Recombination of vacancies and interstitials: how the survivors respond

Question. A model wiring metal starts with equal densities of vacancies and interstitials, which diffuse and recombine during an anneal (A + B → ∅). Predict the sign and size of the change in the surviving interstitial density when (1) the starting density is quartered, (2) the capture radius is halved, (3) the temperature is raised, (4) the defects are born in close pairs, (5) a few extra vacancies are added, (6) the metal is a film or a line, and (7) in that line any two defects can annihilate (A + A → ∅).

Student: I can do the first two at once. If recombination removes κn² defects of each kind per unit volume and time, then n = n₀/(1 + κn₀t). For κn₀t ≫ 1 this becomes g = 1/(κt). The starting density drops out, and halving κ doubles the survivors.

Lecturer: Your rate replaces the mean of a product of two densities by the product of their means. Let us keep the local densities, a(r,t) for interstitials and b(r,t) for vacancies. The model metal is unbounded and three-dimensional, with no other sinks, no thermal creation of pairs and no forces between defects. The densities obey

∂a/∂t = D∇²a − κab,  ∂b/∂t = D∇²b − κab.  (1)

Here D is the diffusion coefficient of a single defect. A pair recombines on reaching the distance R, and its relative coordinate diffuses with 2D. The steady profile 1 − R/r around an absorbing sphere gives Smoluchowski's coefficient κ = 4π(2D)R = 8πDR, which we adopt for a dilute start, n₀R³ ≪ 1.

Randomness enters the model through the starting positions. Each species is scattered independently, with Poisson statistics and mean density n₀, and each defect starts as a blob whose width we set to zero in the diffusion formulas. Angle brackets denote the average over these starts, and n = ⟨a⟩.

Student: Why should two different defects share one D?

Lecturer: That is a premise, and the next step uses it. Subtract the two equations. The reaction cancels, and with a common D the difference ψ = a − b obeys

∂ψ/∂t = D∇²ψ.  (2)

Recombination cannot remove a local excess of one species. Diffusion has to carry it away.

Student: But the densities are equal, so there is no excess.

Lecturer: The mean excess is zero. Take a region whose size ℓ is the distance over which diffusion has mixed things. It started with about n₀ℓ³ defects of each kind, and the two counts differed by about √(n₀ℓ³). If all the others pair off, the density left is about √(n₀ℓ³)/ℓ³ = √(n₀/ℓ³). Since ℓ grows as √t, this falls as t^(−3/4), more slowly than your 1/t.

Student: That gives no coefficient, and I could choose ℓ in many ways.

Lecturer: Then solve (2). Each interstitial contributes to ψ the spreading Gaussian G = (4πDt)^(−3/2) exp(−r²/(4Dt)), centred on its starting point, and each vacancy contributes −G. By Campbell's theorem, a sum of such functions over Poisson points has the variance n₀∫G² d³r. Each Cartesian direction gives a factor (8πDt)^(−1/2) in that integral. So we define ℓ = √(8πDt), and the two species together give the variance

s² = ⟨ψ²⟩ = 2n₀/ℓ³.  (3)

As a further premise I take ψ to be Gaussian, its central-limit form for n₀ℓ³ ≫ 1, from the time t₁ = 1/(κn₀) onwards.

Now let m be the smaller of a and b at each point. Then a = max(ψ, 0) + m, and m is not negative. The mean of max(ψ, 0) is therefore a floor under n, which I call f. For a Gaussian of zero mean it is s/√(2π), so

f = √(n₀/(πℓ³)) = √(n₀/π) (8πDt)^(−3/4).  (4)

In d dimensions the same steps give f = √(n₀/π) (8πDt)^(−d/4).

Student: A floor is no prediction. The density could lie far above it.

Lecturer: Then we need a ceiling. We have n − f = ⟨m⟩, and also ab ≥ m² and ⟨m²⟩ ≥ ⟨m⟩². Averaging (1) removes the Laplacian, because the mean density is uniform, and leaves

dn/dt = −κ⟨ab⟩ ≤ −κ(n − f)².  (5)

Let q = −d ln f/d ln t be the decay exponent of the floor. Choose a positive constant p with q ≤ p < 3 from t₁ to the end of the anneal; for (4) we can take p = 3/4. Try the curve y = f + h, where h = √(pfg) + g and g = 1/(κt) is your own result. Differentiating gives

t(dy/dt + κh²) = (p − q)f + ½(3 − q)√(pfg) > 0.

At t₁ we have g = n₀, so y starts above n. If n later reached y from below, it would need dn/dt ≥ dy/dt there. But at that moment n − f = h, and (5) gives dn/dt ≤ −κh² < dy/dt. So n stays below y:

f ≤ n ≤ Uf,  with U = 1 + √(p/ρ) + 1/ρ and ρ = f/g.  (6)

Student: So everything depends on whether ρ becomes large.

Lecturer: Yes. At constant κ it grows as t^(1 − d/4), so for d < 4 the factor U tends to 1 and n/f tends to 1. Then ⟨m⟩/n tends to zero: the locally rarer species holds a vanishing share of the survivors, and the defects have segregated into domains of one kind. In three dimensions g = 1/(Rℓ²), and

ρ = R√(n₀ℓ/π).  (7)

The floor overtakes your curve when ℓ = π/(n₀R²).

Student: I would like numbers before we change anything.

Lecturer: Assume R = 1 nm and D = D₀ exp(−E/(k_B T)), with an assumed prefactor D₀ = 10⁻⁶ m²/s and an assumed migration energy E = 0.3 eV. All the numbers that follow belong to this model. Start from n₀ = 10²⁵ m⁻³ and anneal for 60 s at 400 K. Then D = 1.66 × 10⁻¹⁰ m²/s and ℓ = 0.500 mm. The count n₀ℓ³ is 10 at t₁ and 1.3 × 10¹⁵ at the end.

The floor overtakes your curve at 2.37 × 10⁻⁵ s. At the end of the anneal you predict g = 3.99 × 10¹⁵ m⁻³, whereas f = 1.59 × 10¹⁷ m⁻³. Thus ρ = 39.9 and U = 1.16.

Beyond the crossover the floor and the ceiling close in on each other and force n into a t^(−3/4) decay, while your 1/t curve falls ever further below both. The plot shows f, Uf and g against the annealing time on logarithmic axes, with n₀ = 10²⁵ m⁻³, R = 1 nm and T = 400 K held fixed.

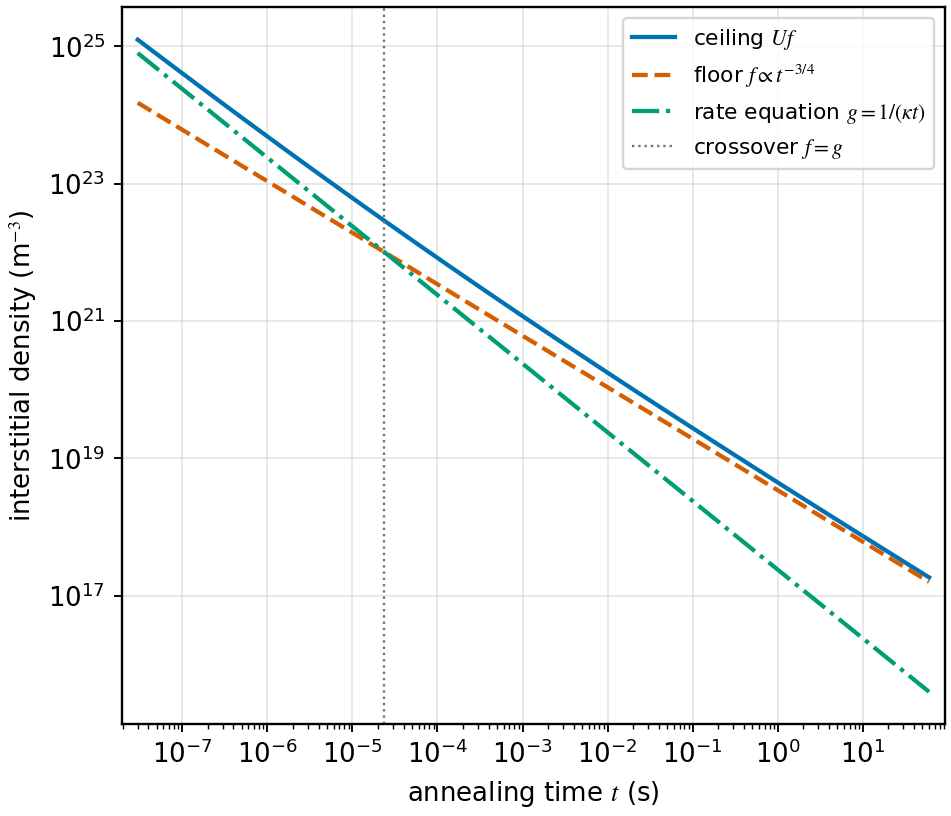

Let primes mark values after a change. If a change multiplies the floor by F = f′/f, then (6) confines the response of the density itself:

F/U ≤ n′/n ≤ FU′.  (8)

Change 1: a quarter of the starting density

Student: My formula says that nothing happens. After so much recombination, how can the metal remember n₀?

Lecturer: It remembers through ψ, which recombination leaves untouched. A quarter as many defects in a region means half the typical imbalance between the two counts. I predict half as many survivors.

Equation (4) indeed gives F = 1/2. By (7), ρ is halved too, so U′ = 1.24, and (8) puts n′/n between 0.430 and 0.622. Your factor of 1 lies outside that interval. The surviving fraction f/n₀ goes the other way and doubles.

Change 2: half the capture radius

Student: Here the answer has to be a factor of 2. Halving R halves κ, and a slower reaction leaves more defects.

Lecturer: It leaves more of those that have partners nearby, which are the ones counted by ⟨m⟩. The ones counted by f are the local excess, and their number is fixed by (2), which contains no κ. I predict no change in the leading term.

In (4) the radius is absent, so F = 1. It enters the ceiling through ρ, which is halved, and n′/n lies between 0.860 and 1.24. That excludes 2, and both limits tend to 1 as the anneal is prolonged.

Student: Then where has the capture radius gone?

Lecturer: Into the waiting time. The crossover length π/(n₀R²) becomes four times larger, so the floor overtakes g sixteen times later, at 3.78 × 10⁻⁴ s.

Change 3: a hotter anneal

Student: Raise the temperature to 450 K for the same time. At least we agree on the sign: D rises and fewer defects survive.

Lecturer: We agree on the sign and differ on the size. Your g is proportional to 1/D. In my argument a larger D averages the starting noise over a larger volume, ℓ³ ∝ D^(3/2), and the noise falls as the inverse square root of that volume. So f ∝ D^(−3/4), a weaker response than yours:

ln F = −(3/4)(E/k_B)(1/T − 1/T′).

The diffusion coefficient rises by a factor of 2.63, which gives F = 0.484. The density ratio lies between 0.417 and 0.553, and your factor of 0.380 falls below that interval.

It follows that a plot of ln f against 1/(k_B T), at fixed annealing time, has the slope 3E/4 = 0.225 eV. Reading that slope as the migration energy would underestimate E by a quarter.

Change 4: defects born in pairs

Student: I distrust the independent scattering. Suppose each interstitial is an atom knocked out of its own site, so that it starts near its own vacancy. The mean densities are the same as before. Why should that matter once ℓ far exceeds the separation?

Lecturer: Because the floor comes from imbalance on the scale ℓ, and a close pair carries no net imbalance. Let its separation be of order σ. Its two Gaussians then cancel except for a difference of relative size σ/ℓ. I predict a floor smaller by a factor of that order, with an extra t^(−1/2) in its decay.

For the calculation, scatter the vacancies with Poisson statistics and displace each interstitial from its vacancy by a Gaussian vector ξ, of variance σ² per component. Campbell's theorem now applies to the function G(r − ξ) − G(r). Its square integrates to 2ℓ⁻³[1 − exp(−πξ²/ℓ²)], and averaging over ξ gives

s² = 2n₀[ℓ⁻³ − (ℓ² + 2πσ²)^(−3/2)].  (9)

Dividing by (3) and taking the root, we find

F = [1 − (1 + 2πσ²/ℓ²)^(−3/2)]^(1/2),

which tends to √(3π) σ/ℓ for σ ≪ ℓ. The floor then falls as t^(−5/4). For an assumed σ = 5 nm, F = 3.07 × 10⁻⁵.

Student: So the density drops by that enormous factor?

Lecturer: That does not follow, because the floor now lies below g, with ρ′ = 0.00122. We must use the ceiling. The bracket in (9) equals (3/2)∫(ℓ² + v)^(−5/2) dv, taken from 0 to 2πσ². The integrand falls no faster than t^(−5/2), so s falls no faster than t^(−5/4), and p = 5/4 serves.

Equation (6) then gives n′ ≤ 1.04 g. The survivors are fewer by a factor of at least 38. Since ρ′ now decreases as t^(−1/4), the ceiling approaches your 1/(κt) at long times. The t^(−3/4) law needs a start whose imbalance reaches to large scales.

Change 5: a few extra vacancies

Student: Go back to independent scattering and add vacancies at a density Δ = 2 × 10¹⁷ m⁻³. That is a fraction 2.0 × 10⁻⁸ of n₀. Surely I can ignore it.

Lecturer: By (2) the mean excess is conserved while the fluctuations decay. You must compare Δ with s at the end of the anneal, and the ratio is u = Δ/s = 0.501.

The extra vacancies shift ψ down by Δ. Interstitials are in excess in half the volume, so to first order their floor drops by Δ/2, giving F ≈ 1 − Δ/(2f) = 0.373. The regions with ψ > 0 also shrink as the shift proceeds, so the full drop should be smaller than this estimate.

Now calculate. The field ψ is Gaussian with mean −Δ and variance s² = (2n₀ + Δ)/ℓ³. Write φ(u) = exp(−u²/2)/√(2π), and let Q(u) be the integral of φ from u to infinity. Averaging max(ψ, 0) gives

f′ = s[φ(u) − uQ(u)].  (10)

The result is F = 0.495, above the linear estimate as predicted. The mean vacancy density exceeds the interstitial density by Δ, so its floor is f′ + Δ, which is 1.75 times the original floor. The two species respond with opposite signs.

Student: But (10) is no power law. Does your ceiling survive?

Lecturer: It does for this anneal. At fixed Δ we have ∂f′/∂s = φ(u), and s ∝ t^(−3/4), so q = (3/4)/(1 − uQ/φ). The combination uQ/φ equals the integral of exp(−v − v²/(2u²)) over v from 0 to infinity. It grows with u, and therefore with time. The final value of q, 1.34, is thus its largest, and being below 3 it serves as p. The interstitial ratio n′/n lies between 0.426 and 0.649.

Change 6: a film or a line

Student: Restore equal densities, and make the metal a film of thickness w = 100 nm, or a line of square section w × w. Assume that the walls reflect both defects. Reflecting walls remove nothing, and the local reaction is the same, so I expect no change.

Lecturer: The walls limit the volume over which the starting noise is averaged. For ℓ ≫ w that volume is wℓ² in the film and w²ℓ in the line, in place of ℓ³. A smaller volume has a larger relative imbalance, so I predict more survivors, by factors √(ℓ/w) and ℓ/w.

To check the coefficients, use mirror images. For a confined direction, the factor 1/ℓ in (3) becomes a sum of terms ℓ⁻¹ exp(−πx²/ℓ²), where x runs over the distances from a point to itself and to its images. There are two such points in every length 2w. For ℓ ≫ w the sum becomes an integral and equals 1/w. Hence

f′ = √(n₀/(πwℓ²)) in the film,  f′ = √(n₀/(πw²ℓ)) in the line.  (11)

These are the d = 2 and d = 1 forms of (4), written as densities per volume, and they decay as t^(−1/2) and t^(−1/4).

Each image term falls no faster than t^(−1/2), so p = 3/4 still serves. The average now includes the cross-section, and the Laplacian drops out of it because no flux crosses the walls. For the film F = 70.7, and n′/n lies between 60.9 and 71.9. For the line F = 5000, and n′/n lies between 4310 and 5010.

Change 7: a single species in the line

Student: Finally, let any two defects annihilate. There is no difference field and no segregation. Now my 1/t must be right.

Lecturer: Take as the model a strictly one-dimensional chain, with λ₀ = n₀w² particles per length at the start, which annihilate as soon as they meet. With no conserved excess to protect them, I predict far fewer survivors than in change 6. But a particle must still travel to find a partner, and in time t it covers a distance of about ℓ. That suggests about one survivor per length ℓ, a decay as t^(−1/2).

Student: With what coefficient? You have lost equation (2).

Lecturer: Parity replaces it. Let the sites have spacing c and occupation ν = 0 or 1, and let a particle hop to each neighbour at the rate D/c². For an interval of length x holding N particles, define S = (−1)^N and P(x,t) = ⟨S⟩. An annihilation removes two particles from one site and leaves S unchanged. The sign flips when a particle hops across an end.

Each of the four sites adjoining the two ends therefore contributes −2(D/c²)⟨νS⟩ to ∂P/∂t. Now −2νS = (1 − 2ν)S − S, and (1 − 2ν)S is the parity of the interval with that site added or removed. Each end thus gives a second difference of P, and in the continuum limit

∂P/∂t = 2D ∂²P/∂x²,  P(0,t) = 1.  (12)

A short interval is occupied with probability λx, where λ is the density per length, so λ = −½ ∂P/∂x at x = 0. The Poisson start is P = exp(−2λ₀x), which for λ₀ℓ ≫ 1 we replace by zero at x > 0. The solution is P = erfc(x/√(8Dt)), and its slope gives

λ = (8πDt)^(−1/2) = 1/ℓ.  (13)

Here λ₀ℓ = 5.0 × 10⁷, and (13) leaves 2.00 particles per mm. The two-species floor (11) in the same line is w²f′ = √(λ₀/(πℓ)), or 7980 interstitials per mm. The ratio of the two is √(π/(λ₀ℓ)) = 2.51 × 10⁻⁴.

Student: Then my claim that the starting density drops out holds here, although my exponent does not.

Lecturer: Yes. Quarter the starting density in the line, and the two-species floor halves, because it is the remnant of a conserved starting imbalance. The single-species density (13) stays at 1/ℓ, because for λ₀ℓ ≫ 1 it is set by the distance that diffusion has covered.